\section{Memory friction on an ion pair, inferred from its dissociation rate}

\subsection{The model and the data}

A contact pair Na$^+$Cl$^-$ in water dissociates when the distance $r$ between the ions passes a maximum of the potential of mean force $W(r)$ at $r=r^\ddagger$. We define $W$ so that the equilibrium probability density of $r$ is proportional to $\exp(-W/k_BT)$, which absorbs the geometric factor $r^2$ into $W$. Pairs with $r<r^\ddagger$ count as contact pairs. The reaction coordinate $q=r-r^\ddagger$ is classical and carries the reduced mass $\mu$ of the two ions. The model has three premises.

First, trajectories launched from the top of the barrier move on the parabola $W=W(r^\ddagger)-\frac12Kq^2$, which defines the barrier frequency $\omega_b=\sqrt{K/\mu}$.

Second, the water acts through a friction kernel $\gamma(t)$, independent of $q$, and a random force $R(t)$:
\begin{equation}
\ddot q=\omega_b^2q-\int_0^t\gamma(t-t')\,\dot q(t')\,dt'+\frac{R(t)}{\mu},
\qquad
\langle R(t)R(t')\rangle=\mu k_BT\,\gamma(t-t').
\label{eq:gle}
\end{equation}
A trajectory starts at $q=0$ with a Maxwellian velocity $v_0$ and with the water in equilibrium about that position. The force $R$ is then taken to be a stationary Gaussian process of zero mean, independent of $v_0$. The kernel is even, continuous and absolutely integrable, and we write
\begin{equation}
g(s)=\int_0^\infty e^{-st}\gamma(t)\,dt,\qquad \gamma_0=g(0),\qquad \Omega^2=\gamma(0)>0 .
\end{equation}
We call $\gamma_0$ the static friction. If the pair is held at $q=0$, the force on it is $R$, whose root-mean-square value $F$ obeys
\begin{equation}
F^2=\mu k_BT\,\Omega^2 .
\label{eq:force}
\end{equation}

Third, the fate of a launched trajectory is settled in a time short compared with the lifetime $1/k$ of a contact pair, and pairs that have escaped are removed. The rate constant $k$ is then the plateau value of the reactive flux $k_{\mathrm{TST}}\,\kappa(t)$, where
\begin{equation}
k_{\mathrm{TST}}=p^\ddagger\langle v_0\,\theta(v_0)\rangle=p^\ddagger\sqrt{\frac{k_BT}{2\pi\mu}},
\qquad
\kappa(t)=\frac{\langle v_0\,\theta(q(t))\rangle}{\langle v_0\,\theta(v_0)\rangle}.
\label{eq:flux}
\end{equation}
Here $\theta$ is the unit step function and $p^\ddagger$ is the equilibrium density of $r$ at $r^\ddagger$, normalised to unit population of contact pairs. The plateau of $\kappa(t)$ is the transmission coefficient $\kappa=k/k_{\mathrm{TST}}$.

The following values have the form in which a molecular dynamics study would deliver them. They were made for this exercise, so whatever is inferred from them belongs to the model. The temperature is 300 K, the ionic masses are 22.99 amu and 35.45 amu, the barrier lies at $r^\ddagger=0.370$ nm, and $W$ is sampled on the parabola with a spacing $d=0.020$ nm.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Unit\\
\hline
$W_-=W(r^\ddagger-d)$ & $46.2\pm0.5$ & meV\\
$W_0=W(r^\ddagger)$ & $64.4\pm0.5$ & meV\\
$W_+=W(r^\ddagger+d)$ & $46.3\pm0.5$ & meV\\
density at the barrier, $p^\ddagger$ & $2.00\pm0.06$ & nm$^{-1}$\\
force fluctuation, $F$ & $2.87\pm0.06$ & eV/nm\\
rate constant, $k$ & $0.068\pm0.003$ & ps$^{-1}$\\
\hline
\end{tabular}
\end{center}

Each error is one standard deviation, and the six errors are independent. The temperature, the masses and the distances carry no error.

The problem is to find what these data say about $\gamma(t)$. In particular, we seek the memory time $\tau$ and the static friction of the exponential kernel
\begin{equation}
\gamma(t)=\Omega^2e^{-|t|/\tau},\qquad g(s)=\frac{\Omega^2\tau}{1+s\tau},\qquad \gamma_0=\Omega^2\tau ,
\label{eq:kernel}
\end{equation}
together with their errors, and we ask how far the answer depends on this choice of shape.

\subsection{The forward problem}

The inversion needs $\kappa$ as a functional of the kernel. The Laplace transform of Eq.~\eqref{eq:gle} with $q(0)=0$ gives
\begin{equation}
q(t)=v_0\,\chi(t)+\frac1\mu\int_0^t\chi(u)\,R(t-u)\,du ,
\label{eq:solution}
\end{equation}
where the response function $\chi$ has the transform $1/\Delta(s)$, with
\begin{equation}
\Delta(s)=s^2+s\,g(s)-\omega_b^2 .
\end{equation}
It starts from $\chi(0)=0$ and $\dot\chi(0)=1$. Let $X(t)=\int_0^t\chi(u)\,du$. Dividing the relation $\Delta(s)\hat\chi(s)=1$ for the transform $\hat\chi$ by $s$ and transforming back, we obtain
\begin{equation}
\dot\chi(t)=1+\omega_b^2X(t)-\int_0^t\gamma(t-u)\,\chi(u)\,du .
\label{eq:chi}
\end{equation}

By Eq.~\eqref{eq:solution}, $v_0$ and $q(t)$ are jointly Gaussian with zero means. Let $\sigma_v$ and $\sigma_q$ be their standard deviations and $c$ their correlation coefficient. Then $v_0$ is the sum of $c\,\sigma_vq/\sigma_q$ and a variable of zero mean that is independent of $q$. Since $\langle q\,\theta(q)\rangle=\sigma_q/\sqrt{2\pi}$, the numerator of $\kappa(t)$ in Eq.~\eqref{eq:flux} is $c\,\sigma_v/\sqrt{2\pi}$. The denominator is $\sigma_v/\sqrt{2\pi}$, and therefore $\kappa(t)=c$.

The moments that make up $c$ follow from Eq.~\eqref{eq:solution} with $\sigma_v^2=k_BT/\mu$:
\begin{equation}
\langle v_0\,q(t)\rangle=\sigma_v^2\chi,\qquad
\sigma_q^2=\sigma_v^2(\chi^2+V),\qquad
V(t)=\int_0^t\!\!\int_0^t\chi(u)\,\gamma(u-u')\,\chi(u')\,du\,du' .
\end{equation}
Differentiating $V$ and using Eq.~\eqref{eq:chi} gives
\begin{equation}
\dot V=2\chi(t)\int_0^t\gamma(t-u)\,\chi(u)\,du=2\chi\,(1+\omega_b^2X-\dot\chi).
\end{equation}
With $V(0)=0$ this integrates to $V=2X+\omega_b^2X^2-\chi^2$, so that
\begin{equation}
\kappa(t)=\frac{\chi(t)}{\sqrt{2X(t)+\omega_b^2X(t)^2}} .
\label{eq:kappat}
\end{equation}

The behaviour of $\chi$ at long times is set by the zeros of $\Delta$ in the half-plane $\mathrm{Re}\,s>0$. Because $\gamma$ is proportional to an autocorrelation function, the Wiener--Khinchin theorem gives $\gamma(t)=\int_0^\infty J(\omega)\cos\omega t\,d\omega$ with $J\ge0$. Hence
\begin{equation}
s\,g(s)=\int_0^\infty J(\omega)\,\frac{s^2}{s^2+\omega^2}\,d\omega,
\qquad
\Omega^2=\int_0^\infty J(\omega)\,d\omega .
\label{eq:spectral}
\end{equation}
On the positive real axis $\Delta$ thus rises with positive slope from $\Delta(0)=-\omega_b^2$, and $\Delta(\omega_b)>0$. It has one simple zero $\lambda$ there, with $0<\lambda<\omega_b$. Off that axis,
\begin{equation}
\mathrm{Im}\,\Delta=\mathrm{Im}(s^2)\left[1+\int_0^\infty\frac{J(\omega)\,\omega^2}{|s^2+\omega^2|^2}\,d\omega\right]
\end{equation}
does not vanish for $\mathrm{Re}\,s>0$, so the half-plane contains no other zero. At long times, therefore, $\chi\sim Ae^{\lambda t}$ and $X\sim Ae^{\lambda t}/\lambda$, with $A=1/\Delta'(\lambda)$. The amplitude cancels in Eq.~\eqref{eq:kappat}, leaving the Grote--Hynes result
\begin{equation}
k=\frac{\lambda}{\omega_b}\,k_{\mathrm{TST}},
\qquad
\lambda^2+\lambda\,g(\lambda)=\omega_b^2 .
\label{eq:gh}
\end{equation}

If $\tau\to0$ at fixed $\gamma_0$ in Eq.~\eqref{eq:kernel}, then $g(s)$ becomes the constant $\gamma_0$ and the equation for $\lambda$ becomes a quadratic. Its positive root gives Kramers' spatial-diffusion result,
\begin{equation}
\kappa_{\mathrm{Kr}}=\sqrt{1+\frac{\gamma_0^2}{4\omega_b^2}}-\frac{\gamma_0}{2\omega_b}.
\label{eq:kramers}
\end{equation}

\subsection{Inversion}

The second difference of the three points on the parabola gives its curvature,
\begin{equation}
K=\frac{2W_0-W_--W_+}{d^2}=90.8\ \mathrm{eV/nm^2}.
\label{eq:curvature}
\end{equation}
With $\mu=13.95$ amu, the barrier frequency is $\omega_b=25.1\ \mathrm{ps^{-1}}$. Equation~\eqref{eq:flux} gives $k_{\mathrm{TST}}=0.337\ \mathrm{ps^{-1}}$, so the tabulated rate corresponds to $\kappa=0.202$ and to $\lambda=\kappa\omega_b=5.05\ \mathrm{ps^{-1}}$.

Now that $\lambda$ is known, Eq.~\eqref{eq:gh} is linear in the unknown $g(\lambda)$:
\begin{equation}
g(\lambda)=\omega_b\,\frac{1-\kappa^2}{\kappa}\equiv\gamma_K=119\ \mathrm{ps^{-1}} .
\label{eq:gk}
\end{equation}
The rate thus fixes the transform of the kernel at the single point $s=\lambda$, whatever the shape of the kernel. The same value $\gamma_K$ is the constant friction with which Eq.~\eqref{eq:kramers} reproduces the rate.

The force fluctuation supplies a second constraint, since Eq.~\eqref{eq:force} gives $\Omega=47.0\ \mathrm{ps^{-1}}$. We combine the two constraints in the dimensionless numbers
\begin{equation}
a=\frac{\Omega^2}{\omega_b^2}=\frac{F^2}{Kk_BT},
\qquad
y=\frac{\lambda\,g(\lambda)}{\Omega^2}=\frac{1-\kappa^2}{a}.
\label{eq:y}
\end{equation}
By Eq.~\eqref{eq:spectral}, $y$ is the average of $\lambda^2/(\lambda^2+\omega^2)$ with the weight $J/\Omega^2$, so every admissible kernel has $0<y<1$. Data with $\kappa\ge1$ or with $a\le1-\kappa^2$ would contradict the model for any kernel. Our data give $a=3.51$ and $y=0.273$, and they pass this test.

For the exponential kernel, $y=\lambda\tau/(1+\lambda\tau)$. This function rises monotonically from 0 to 1 as $\tau$ runs from zero to infinity, so each admissible data set determines one memory time:
\begin{equation}
\tau=\frac{y}{\lambda(1-y)},
\qquad
\gamma_0=\rho\,\gamma_K,
\qquad
\rho\equiv\frac1{1-y}=1+\lambda\tau .
\label{eq:inverse}
\end{equation}
The numbers are
\begin{equation}
\tau=74.5\ \mathrm{fs},\qquad
\gamma_0=164\ \mathrm{ps^{-1}},\qquad
\rho=1.38.
\end{equation}
An analysis of the same rate without memory would return $\gamma_K$ in place of $\gamma_0$, smaller by the factor $\rho$. Conversely, the inferred static friction inserted in Eq.~\eqref{eq:kramers} gives $\kappa_{\mathrm{Kr}}=0.149$, which is 26 per cent below $\kappa$. Both differences arise because the factor $e^{-\lambda t}$ in $g(\lambda)$ reduces the weight of the later part of the kernel.

The memory time $\tau$ of the exponential kernel is varied in the figure at fixed $\Omega=47.0\ \mathrm{ps^{-1}}$ and $\omega_b=25.1\ \mathrm{ps^{-1}}$, and the transmission coefficient from Eq.~\eqref{eq:gh} is compared with Kramers' result, Eq.~\eqref{eq:kramers}, for the same static friction $\gamma_0=\Omega^2\tau$. The two agree for short memory, while for long memory Kramers' result lies lower. The Grote--Hynes curve falls monotonically and meets the value $\kappa=0.202$ given by the data only once, at $\tau=74.5$ fs.

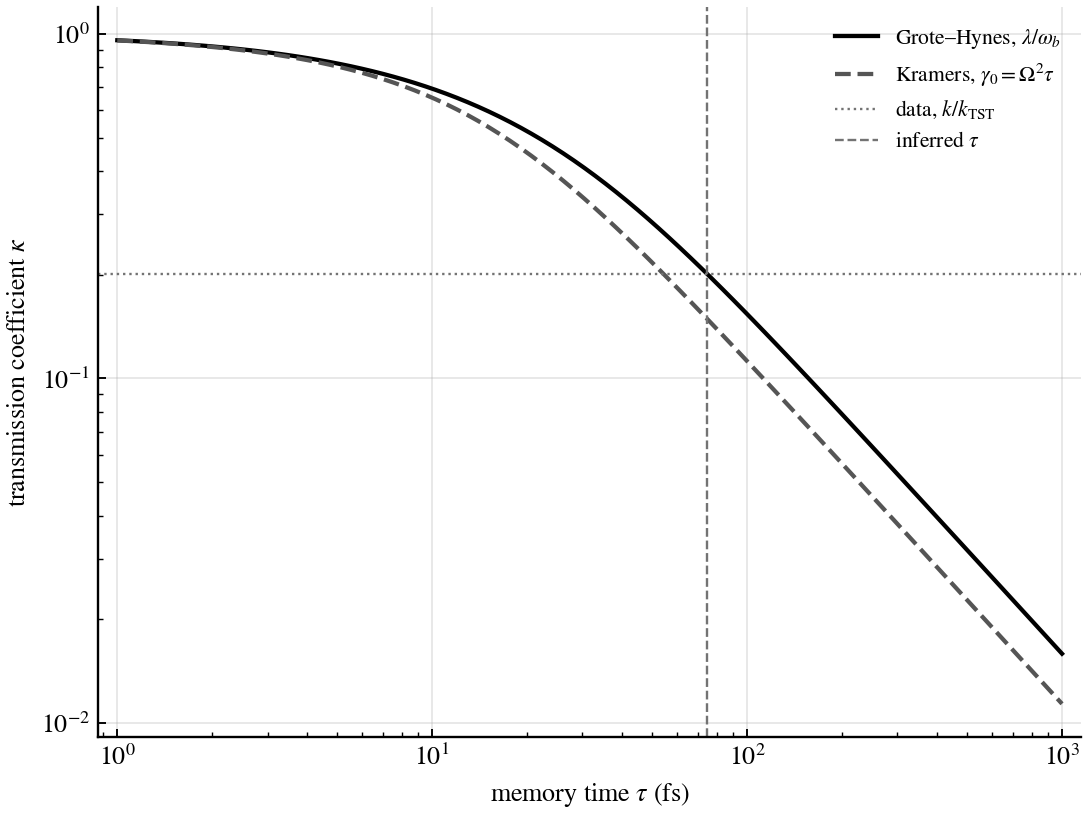

\subsection{The time needed to reach the plateau}

The inferred parameters determine all of $\kappa(t)$, so we can check them against the third premise. For the kernel \eqref{eq:kernel}, the product $(s+1/\tau)\Delta(s)$ is a cubic with the known root $\lambda$:
\begin{equation}
(s^2-\omega_b^2)\left(s+\frac1\tau\right)+\Omega^2s=(s-\lambda)\left[(s+\eta)^2+\nu^2\right].
\end{equation}
Comparison of the quadratic and constant terms gives
\begin{equation}
\eta=\frac12\left(\lambda+\frac1\tau\right),\qquad
\nu^2=\frac{\omega_b^2}{\lambda\tau}-\eta^2 .
\end{equation}
Here $\nu^2$ is positive, with $\eta=9.24\ \mathrm{ps^{-1}}$ and $\nu=39.8\ \mathrm{ps^{-1}}$. The residue at $\lambda$ and the initial values of $\chi$ then yield
\begin{equation}
\chi(t)=Ae^{\lambda t}+e^{-\eta t}\,(B\sin\nu t-A\cos\nu t),
\qquad
A=\frac{2\eta}{(\lambda+\eta)^2+\nu^2},
\qquad
B=\frac{1-A(\lambda+\eta)}{\nu}.
\end{equation}
Inserting this function and its integral in Eq.~\eqref{eq:kappat} gives the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
$t$ (ps) & 0.05 & 0.1 & 0.2 & 0.5 & 1.0\\
$\kappa(t)$ & 0.570 & 0.166 & 0.239 & 0.202 & 0.202\\
\hline
\end{tabular}
\end{center}

The last two entries lie within one per cent of $\lambda/\omega_b$. The lifetime $1/k=14.7$ ps is more than ten times longer than either of these two times, so the inferred model has the separation of time scales that the third premise requires.

\subsection{Propagation of the errors}

We work to first order in the errors and write $\varepsilon_Q=\sigma_Q/Q$ for the relative standard deviation of a quantity $Q$. The six data enter the inversion through $F$, $K$ and $\kappa$. These three depend on disjoint sets of data, so their errors are independent. In Eq.~\eqref{eq:curvature} the three values of $W$, each with error $\sigma_W$, have the coefficients $2$, $-1$ and $-1$, whose squares add to 6. The coefficient $\kappa$ is proportional to $k/p^\ddagger$. Hence
\begin{equation}
\varepsilon_K=\frac{\sqrt6\,\sigma_W}{Kd^2},
\qquad
\varepsilon_\kappa=\sqrt{\varepsilon_k^2+\varepsilon_{p^\ddagger}^2}.
\end{equation}
The relative errors of $F$, $K$ and $\kappa$ are 2.1, 3.4 and 5.3 per cent, respectively.

To carry them through the inversion, abbreviate $b=2\kappa^2/(1-\kappa^2)$, so that $\delta\ln(1-\kappa^2)=-b\,\delta\ln\kappa$. Equation~\eqref{eq:y} and the relation $\lambda=\kappa\sqrt{K/\mu}$ give
\begin{equation}
\delta\ln y=-2\,\delta\ln F+\delta\ln K-b\,\delta\ln\kappa,
\qquad
\delta\ln\lambda=\tfrac12\,\delta\ln K+\delta\ln\kappa .
\end{equation}
From Eq.~\eqref{eq:inverse} we have $\delta\ln\rho=(\rho-1)\,\delta\ln y$ and $\delta\ln\tau=\rho\,\delta\ln y-\delta\ln\lambda$. Together with Eq.~\eqref{eq:gk} and $\gamma_0=\rho\gamma_K$, these yield
\begin{align}
\delta\ln\gamma_K&=\tfrac12\,\delta\ln K-(1+b)\,\delta\ln\kappa,\label{eq:dgk}\\
\delta\ln\rho&=(\rho-1)\,(-2\,\delta\ln F+\delta\ln K-b\,\delta\ln\kappa),\label{eq:drho}\\
\delta\ln\tau&=-2\rho\,\delta\ln F+(\rho-\tfrac12)\,\delta\ln K-(1+\rho b)\,\delta\ln\kappa,\label{eq:dtau}\\
\delta\ln\gamma_0&=-2(\rho-1)\,\delta\ln F+(\rho-\tfrac12)\,\delta\ln K-(1+\rho b)\,\delta\ln\kappa .\label{eq:dg0}
\end{align}
Each of these has the form $\delta\ln Q=\sum_iS_{Qi}\,\delta\ln x_i$, where $x_i$ runs over $F$, $K$ and $\kappa$. Independence of the three errors then gives
\begin{equation}
\varepsilon_Q^2=\sum_iS_{Qi}^2\,\varepsilon_i^2,
\qquad
\mathrm{cov}(\ln Q,\ln Q')=\sum_iS_{Qi}\,S_{Q'i}\,\varepsilon_i^2 .
\label{eq:cov}
\end{equation}
With $b=0.0847$, the signed contributions $S_{Qi}\varepsilon_i$ and the totals, all in per cent, are as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
$Q$ & from $F$ & from $K$ & from $\kappa$ & $\varepsilon_Q$\\
\hline
$\gamma_K$ & $0$ & $1.7$ & $-5.8$ & $6.0$\\
$\rho$ & $-1.6$ & $1.3$ & $-0.2$ & $2.0$\\
$\tau$ & $-5.8$ & $3.0$ & $-6.0$ & $8.8$\\
$\gamma_0$ & $-1.6$ & $3.0$ & $-6.0$ & $6.8$\\
\hline
\end{tabular}
\end{center}

The solution for the exponential kernel is therefore
\begin{equation}
\tau=(74\pm7)\ \mathrm{fs},\qquad
\gamma_0=(164\pm11)\ \mathrm{ps^{-1}},\qquad
\rho=1.38\pm0.03.
\label{eq:answer}
\end{equation}
The transmission coefficient makes the largest contribution to the error of $\gamma_0$, while $F$ and $\kappa$ contribute about equally to that of $\tau$. The ratio $\rho$ has a smaller relative error than either $\gamma_0$ or $\gamma_K$, because most of the error in $\kappa$ cancels between them.

Equations~\eqref{eq:dtau} and \eqref{eq:dg0} share their last two terms, so the errors of $\tau$ and $\gamma_0$ are correlated. Equation~\eqref{eq:cov} gives a correlation coefficient of 0.89. In the quotient $\gamma_0/\tau=\Omega^2$ the shared terms cancel, leaving the relative error $2\varepsilon_F$, or 4.2 per cent, in agreement with Eq.~\eqref{eq:force}. Treating the errors of $\tau$ and $\gamma_0$ in Eq.~\eqref{eq:answer} as independent would overstate it as 11 per cent.

Every coefficient in Eq.~\eqref{eq:dtau} grows in magnitude with $\rho$, so $\rho$ controls the conditioning of the inversion at given $\kappa$. When $a>1$, Eq.~\eqref{eq:y} gives $y<1/a$ and hence
\begin{equation}
\rho<\frac{a}{a-1}
\end{equation}
for any value of the rate. Our data belong to this case, and the bound is 1.40. When $a<1$, the factor $\rho$ diverges as $\kappa$ falls towards $\sqrt{1-a}$. The cause is visible in Eq.~\eqref{eq:gh}: for $\lambda\tau\to\infty$ the product $\lambda g(\lambda)$ tends to $\Omega^2$, so that $\lambda^2\to\omega_b^2-\Omega^2$. The rate then ceases to depend on $\tau$, and a small error in the data produces a large one in the inferred memory time.

\subsection{Dependence on the shape of the kernel}

The errors in Eq.~\eqref{eq:answer} are conditional on the exponential form. To find what survives without it, we admit any finite mixture
\begin{equation}
\gamma(t)=\Omega^2\sum_jw_j\,e^{-|t|/\tau_j},\qquad w_j>0,\qquad \sum_jw_j=1,
\end{equation}
whose static friction is $\gamma_0'=\Omega^2\sum_jw_j\tau_j$. With $\phi(u)=\lambda u/(1+\lambda u)$, such a mixture reproduces all six data if
\begin{equation}
\sum_jw_j\,\phi(\tau_j)=y=\phi(\tau),
\label{eq:mixture}
\end{equation}
where $\tau$ is the value found for the single exponential. The function $\phi$ is concave, so Jensen's inequality gives $\phi(\tau)\le\phi(\sum_jw_j\tau_j)$. Since $\phi$ is also increasing, $\tau\le\sum_jw_j\tau_j$, and
\begin{equation}
\gamma_0'\ge\gamma_0 .
\end{equation}
Among the mixtures that fit the data, the single exponential has the least static friction.

The data set no upper bound. Take two components, of which the slow one has a weight $w<y$ and a time $\tau_2>\tau$. Equation~\eqref{eq:mixture} is solved by
\begin{equation}
y_1=\frac{y-w\,\phi(\tau_2)}{1-w},\qquad
\tau_1=\frac{y_1}{\lambda(1-y_1)} .
\end{equation}
Because $y<\phi(\tau_2)<1$, we have $0<y_1<y$, and a positive $\tau_1$ exists for every such $\tau_2$. The static friction $\gamma_0'=\Omega^2[(1-w)\tau_1+w\tau_2]$ then grows without limit as $\tau_2\to\infty$, while $F$ and $k$ stay fixed.

For example, the assumed values $w=0.05$ and $\tau_2=1$ ps give $\tau_1=63.8$ fs and $\gamma_0'=244\ \mathrm{ps^{-1}}$. This exceeds the single-exponential value by 7.1 of its standard deviations, although both kernels fit the data equally well.

Under the three premises, then, the data determine two properties of the kernel independently of its shape:
\begin{equation}
\sqrt{\gamma(0)}=(47\pm1)\ \mathrm{ps^{-1}},
\qquad
g(\lambda)=(119\pm7)\ \mathrm{ps^{-1}}.
\end{equation}
The value $(164\pm11)\ \mathrm{ps^{-1}}$ is the static friction if the kernel is a single exponential, and it is a lower bound on the static friction if the kernel is a mixture of exponentials with positive weights.